# Scaling of natural orbitals in a two-electron ion

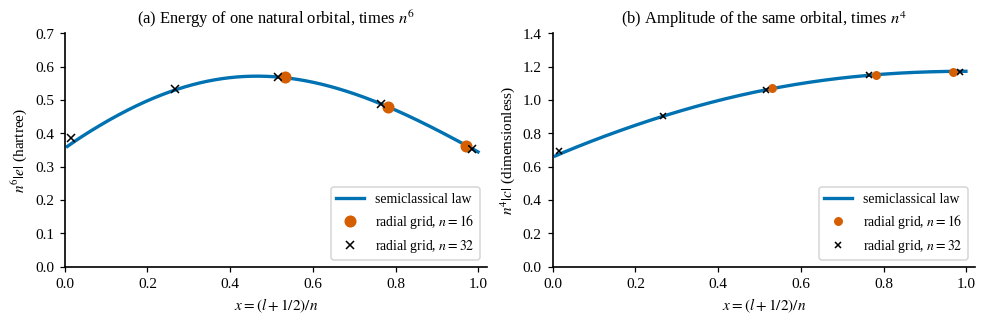

The ion is in its singlet ground state, treated nonrelativistically to second order in $1/Z$, with lengths in bohr$/Z$. A correlating natural orbital with shell label $n$ and angular momentum $l$ has first-order pair amplitude $c$ and contributes $e$ to the correlation energy.

1. **Orange circles and black crosses follow one curve in each panel.** At fixed $x$, doubling $n$ therefore divides $|c|$ by 16 and $|e|$ by 64. The electron cusp gives $|c|\propto k^{-4}$ at large wave number $k$, and $k$ grows as $n$. The energy follows from $|e|\simeq c^2\langle k^2\rangle$, hence $n^{-8}n^2=n^{-6}$.

2. **Panel (b) climbs to the right, while panel (a) turns over.** The missing factor is $\langle k^2\rangle$. Divide the height in (a) by the square of the height in (b) to get $\langle k^2\rangle/n^2$. Do this at the left edge, then at the right: the quotient falls by a factor of more than three. The hump is where the growing amplitude and the falling kinetic factor balance.

3. **The right edge fixes a radius.** There the blue curves give $0.34/1.17^2\approx0.25$, so $k\approx n/2$. The orbital is nearly circular, with $kr\approx l+\tfrac12\approx n$, which puts it at $r\approx2$ bohr$/Z$ for every large $n$. Hydrogenic circular orbitals grow as $n^2$; these stay where the electron pair is and only oscillate faster.

4. **The leftmost cross sits above both curves.** It has $l=0$. The law holds for large $n$ at fixed $x$ and assumes short wavelengths, a condition that fails near the outer turning point when $l$ is small.

5. **Now take an orbital that is not drawn: $n=64$, $l=48$.** Here $x=48.5/64\approx0.76$. Read the blue curve in (a) at that position and divide by $64^6\approx6.9\times10^{10}$. You should find $|e|\approx7\times10^{-12}$ hartree.